\section*{Gallium effusion through an orifice of wrong area: a calibration factor that depends on temperature}

\subsection*{Problem}

Liquid gallium evaporates in a Knudsen cell according to Ga(l) $\rightleftharpoons$ Ga(g). The vapour pressure is calculated from the mass loss with an orifice diameter $d_u=$ 1.00~mm. The diameter at $T_0=$ 298~K is in fact $d_0=$ 1.05~mm. Five runs are made at temperatures spaced by 50~K and centred on $T_m=$ 1200~K.

If every equilibrium constant is measured too large by a constant factor $f$, the third-law enthalpy is shifted by $-RT\ln f$ and the second-law enthalpy is unchanged. Examine the assumption that $f$ does not depend on temperature. Take the cell lid as a model solid that expands isotropically, with an assumed constant linear expansion coefficient $\alpha=$ 0.0005~\% per kelvin, referred to the length at $T_0$.

\textbf{Premises.} The liquid is pure and has unit activity. The vapour is monatomic and ideal, and it stays at its equilibrium pressure $p$ inside the cell. Flow through the orifice is molecular, with vacuum outside. The mass loss, the time, the temperature and the tabulated thermal functions carry no error, so the orifice area is the one source of error.

\subsection*{(a) From the wrong area to the factor $f$ (4 points)}

Let $v$ be the velocity component normal to the orifice, $M$ the molar mass and $R$ the gas constant. The Maxwell distribution gives the mean one-way flow velocity
\begin{equation}
\int_0^\infty v\,\sqrt{\frac{M}{2\pi RT}}\;
e^{-Mv^2/(2RT)}\,dv=\sqrt{\frac{RT}{2\pi M}} .
\label{eq:flux}
\end{equation}
Multiplication by the gas density $pM/(RT)$ gives the mass flux $p\sqrt{M/(2\pi RT)}$. For an orifice of area $A$ and transmission probability $W$, a mass loss $\Delta m$ in the time $t$ therefore corresponds to
\begin{equation}
p=\frac{\Delta m}{t\,A\,W}\sqrt{\frac{2\pi RT}{M}} .
\label{eq:knudsen}
\end{equation}
The evaluation uses $A_u=\pi d_u^2/4$ in place of $A$. The same mass loss then yields the pressure $p_u=fp$ with
\begin{equation}
f=\frac{A}{A_u}.
\label{eq:f}
\end{equation}
An area entered too small gives $f>1$. Since $K=p/p^\circ$ for this reaction, with $p^\circ$ the standard pressure, the equilibrium constant carries the same factor: $K_u=fK$.

\subsection*{(b) Where the assumption enters (6 points)}

For each species define the free-energy function
\begin{equation}
\phi(T)=-\frac{G^\circ(T)-H^\circ(T_r)}{T},
\end{equation}
where $T_r$ is the reference temperature of the tables. With $\Delta$ for gas minus liquid, $-RT\ln K=\Delta G^\circ(T)$ becomes
\begin{equation}
\Delta H^\circ(T_r)=T\left[\Delta\phi(T)-R\ln K\right].
\label{eq:third}
\end{equation}
This is the third-law enthalpy, one value for each run. Replacing $K$ by $fK$ shifts it by
\begin{equation}
\delta_{\rm III}=-RT\ln f .
\label{eq:d3}
\end{equation}
This step makes no use of a constant $f$. It holds at each temperature with the value that $f$ has there.

The second-law enthalpy follows from the van 't Hoff equation,
\begin{equation}
\Delta H^\circ(T)=-R\,\frac{d\ln K}{d(1/T)} .
\end{equation}
Its conversion to $T_r$ adds a difference of tabulated enthalpies, which does not contain $f$. The shift at $T_r$ therefore equals the shift at $T$. Because $\ln K_u=\ln K+\ln f$,
\begin{equation}
\delta_{\rm II}=-R\,\frac{d\ln f}{d(1/T)}=RT^2\,\frac{d\ln f}{dT}.
\label{eq:d2}
\end{equation}
Here the assumption enters: a constant $f$ makes the derivative vanish, and with it $\delta_{\rm II}$.

It enters a second time in the drift of the third-law values. Differentiation of (\ref{eq:d3}) gives
\begin{equation}
\frac{d\delta_{\rm III}}{dT}=-R\ln f-RT\,\frac{d\ln f}{dT}.
\label{eq:drift}
\end{equation}
For constant $f$ the last term is absent, and $\delta_{\rm III}$ is a straight line through the origin of the $T$ axis. Elimination of the derivative of $f$ between (\ref{eq:d2}) and (\ref{eq:drift}) yields
\begin{equation}
\delta_{\rm II}=\delta_{\rm III}-T\,\frac{d\delta_{\rm III}}{dT}.
\label{eq:tangent}
\end{equation}
The second-law shift is thus the intercept, at $T=0$, of the tangent to the curve of third-law shifts. A line through the origin has zero intercept, which recovers the result for constant $f$. A curved $\delta_{\rm III}(T)$ gives a second-law shift wherever its tangent misses the origin.

\subsection*{(c) The first correction (7 points)}

Isotropic expansion multiplies every length of the lid by $1+\alpha(T-T_0)$. The orifice area grows by the square of this factor. The ratio of orifice length to diameter stays the same, and so does $W$, which in molecular flow depends on the shape of the channel and not on its size. Equation (\ref{eq:f}) becomes
\begin{equation}
f(T)=f_0\left[1+\alpha(T-T_0)\right]^2,\qquad
f_0=\left(\frac{d_0}{d_u}\right)^2 .
\label{eq:fT}
\end{equation}
The logarithm, expanded to first order in $\alpha$, is
\begin{equation}
\ln f(T)=\ln f_0+2\alpha(T-T_0)+O(\alpha^2).
\label{eq:lnf}
\end{equation}
Insertion into (\ref{eq:d3}) gives the third-law shift
\begin{equation}
\delta_{\rm III}=-RT\ln f_0-2\alpha RT(T-T_0)+O(\alpha^2),
\label{eq:d3first}
\end{equation}
and insertion into (\ref{eq:d2}) gives the second-law shift
\begin{equation}
\delta_{\rm II}=2\alpha RT^2+O(\alpha^2).
\label{eq:d2first}
\end{equation}
The factor $f_0$ has dropped out of (\ref{eq:d2first}). The second-law method remains insensitive to the error in the cold diameter, but it responds to the growth of the orifice.

Without the expansion in $\alpha$, (\ref{eq:d2}) and (\ref{eq:fT}) give
\begin{equation}
\delta_{\rm II}=\frac{2\alpha RT^2}{1+\alpha(T-T_0)} .
\label{eq:d2full}
\end{equation}
The first-order form therefore exceeds the full one by the fraction $\alpha(T-T_0)$, which is 0.45~\% at $T_m$.

Equation (\ref{eq:tangent}) provides a check. The derivative of (\ref{eq:d3first}) is
\begin{equation}
\frac{d\delta_{\rm III}}{dT}=-R\ln f_0-2\alpha R(2T-T_0)+O(\alpha^2).
\label{eq:driftfirst}
\end{equation}
Multiplied by $T$ and subtracted from (\ref{eq:d3first}), it leaves $2\alpha RT^2$, in agreement with (\ref{eq:d2first}).

\textbf{Signs.} For $\alpha>0$ and $T>T_0$ the expansion lowers the third-law enthalpy and raises the second-law enthalpy. The two corrections have the ratio
\begin{equation}
\frac{2\alpha RT^2}{-2\alpha RT(T-T_0)}=-\frac{T}{T-T_0},
\label{eq:ratio}
\end{equation}
whose magnitude is larger than one. If the cold diameter is entered correctly, so that $f_0=1$, the remaining error is thus larger in the second-law enthalpy than in the third-law enthalpy.

Temperature is the horizontal axis of the figure, which shows the two first-order expansion terms for fixed $\alpha=$ 0.0005~\% per kelvin and $T_0=$ 298~K. The third-law term starts from zero at $T_0$ and becomes negative, whereas the second-law term is already positive there and grows with $T$. At every temperature shown, the second-law term lies farther from zero.

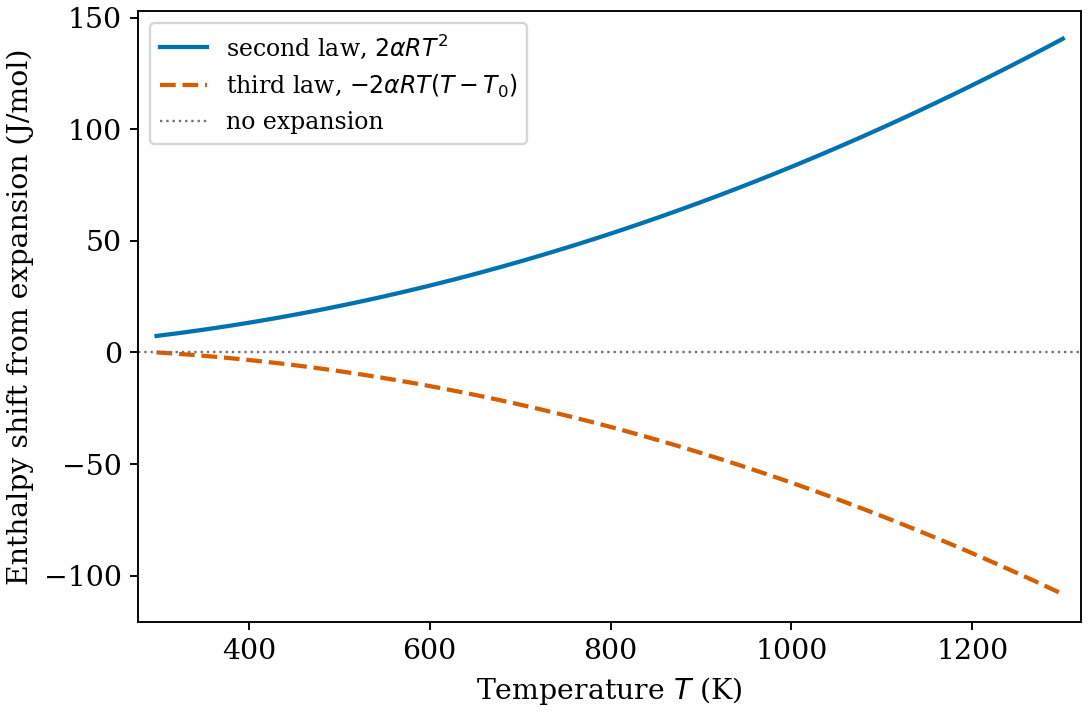

\subsection*{(d) Size of the correction for the gallium runs (8 points)}

The two diameters give $f_0=$ 1.103. At $T_m$ the expansion raises the factor to $f=$ 1.112. The contributions to first order are as follows.

\begin{center}
\begin{tabular}{lr}
\hline
Contribution at $T_m$ & Value in J/mol \\
\hline
Third law, constant factor: $-RT_m\ln f_0$ & −974 \\
Third law, expansion: $-2\alpha RT_m(T_m-T_0)$ & −90.0 \\
Second law, constant factor & 0 \\
Second law, expansion: $2\alpha RT_m^2$ & 120 \\
\hline
\end{tabular}
\end{center}

The expansion enlarges the third-law shift by 9.2~\% of its constant-factor value. The second-law shift, zero under the assumption, becomes 12.3~\% of the magnitude of that same value. These sizes belong to the model lid, because they are proportional to the assumed $\alpha$.

The third-law shifts of the five runs follow from (\ref{eq:d3}) with the full factor (\ref{eq:fT}).

\begin{center}
\begin{tabular}{rrrr}
\hline
$T$ in K & $f(T)$ & $-RT\ln f_0$ in J/mol & $-RT\ln f(T)$ in J/mol \\
\hline
1100 & 1.1114 & -892.5 & -965.7 \\
1150 & 1.1119 & -933.0 & -1014.3 \\
1200 & 1.1125 & -973.6 & -1063.4 \\
1250 & 1.1130 & -1014.2 & -1112.9 \\
1300 & 1.1136 & -1054.7 & -1162.8 \\
\hline
\end{tabular}
\end{center}

Let $T_1$ and $T_5$ be the lowest and the highest temperature. The drift between them is the integral of (\ref{eq:driftfirst}),
\begin{equation}
\delta_{\rm III}(T_5)-\delta_{\rm III}(T_1)=
-(T_5-T_1)\left[R\ln f_0+2\alpha R(T_5+T_1-T_0)\right]
\end{equation}
to first order in $\alpha$. The first term contributes −162~J/mol and the second −35.0~J/mol. The expansion thus enlarges the drift by 22~\%, a larger fraction than for the shift itself. The reason is the factor $2T-T_0$ in (\ref{eq:driftfirst}), which takes the place of $T-T_0$.

\textbf{Second-law value from a fitted line.} Equation (\ref{eq:d2}) uses a local slope, whereas the five runs are fitted by one line. Let $x_i=1/T_i$, and let $\bar x$ be the mean of the five $x_i$. An unweighted least-squares slope is linear in the ordinates. The error in the slope is therefore the slope fitted to the errors $\ln f(T_i)$ alone:
\begin{equation}
\delta_{\rm II}^{\rm fit}=-R\,
\frac{\sum_i (x_i-\bar x)\ln f(T_i)}{\sum_i (x_i-\bar x)^2}.
\label{eq:fit}
\end{equation}
The true pressures of gallium are not needed. A constant $\ln f_0$ cancels because the deviations $x_i-\bar x$ add up to zero. With the full factor (\ref{eq:fT}), the sum gives $\delta_{\rm II}^{\rm fit}=$ 118.2~J/mol, compared with 119.7~J/mol from $2\alpha RT_m^2$.

A line through the two end runs alone gives, to first order,
\begin{equation}
-R\,\frac{2\alpha(T_5-T_1)}{1/T_5-1/T_1}=2\alpha RT_1T_5,
\label{eq:twopoint}
\end{equation}
or 118.9~J/mol. The product $T_1T_5$ takes the place of the square of a single temperature.

\subsection*{(e) Consequence for a calibration factor read from the data (5 points)}

Without the area error, the second-law and third-law enthalpies at $T_r$ coincide under the stated premises. Their measured difference is then $\delta_{\rm II}-\delta_{\rm III}$. An evaluation that assumes constant $f$ attributes this difference to the third-law shift and infers a factor $f_a$ from
\begin{equation}
\ln f_a=\frac{\delta_{\rm II}-\delta_{\rm III}}{RT}
=\ln f+T\,\frac{d\ln f}{dT}.
\label{eq:fa}
\end{equation}
For the expanding orifice, (\ref{eq:lnf}) gives
\begin{equation}
\ln f_a=\ln f_0+2\alpha(2T-T_0)+O(\alpha^2).
\label{eq:fafirst}
\end{equation}
The inferred logarithm exceeds the actual $\ln f(T)$ by $2\alpha T$. Comparison of the two enthalpies therefore does not return the factor that acts at the temperature of the run.

With local slopes at $T_m$, the inferred factor is $f_a=$ 1.126, while the actual one is 1.112. Converted by $d_a=d_u\sqrt{f_a}$, it corresponds to a diameter of 1.061~mm. The hot orifice has a diameter of 1.055~mm and the cold one 1.05~mm. The inferred diameter is larger than both.

A calibration at one temperature $T_*$ does not remove the second-law shift either. Suppose $A_u$ is set equal to the hot area $A(T_*)$ and then kept for all runs. Then $f(T_*)=1$ and $\delta_{\rm III}(T_*)=0$. The derivative of $\ln f$ is unaffected by the choice of $A_u$, so $\delta_{\rm II}$ at $T_*$ keeps the value given by (\ref{eq:d2full}).

The shift disappears when each run is evaluated with an area that follows the expansion,
\begin{equation}
A_u(T)=\frac{\pi d_u^2}{4}\left[1+\alpha(T-T_0)\right]^2 .
\end{equation}
The ratio $A/A_u$ is then $f_0$ at every temperature. The second-law enthalpy is free of the area error, and the third-law enthalpy retains the shift $-RT\ln f_0$. Entering $d_0$ for $d_u$ in this expression removes that shift as well.

\subsection*{Final answer}

The assumption $d\ln f/dT=0$ removes the second-law shift and makes the third-law shift proportional to $T$. For an isotropically expanding orifice, the first corrections are $+2\alpha RT^2$ to the second-law enthalpy and $-2\alpha RT(T-T_0)$ to the third-law enthalpy. In the model of the gallium runs they amount to 120~J/mol and −90.0~J/mol at 1200~K, beside a constant-factor shift of −974~J/mol in the third-law enthalpy.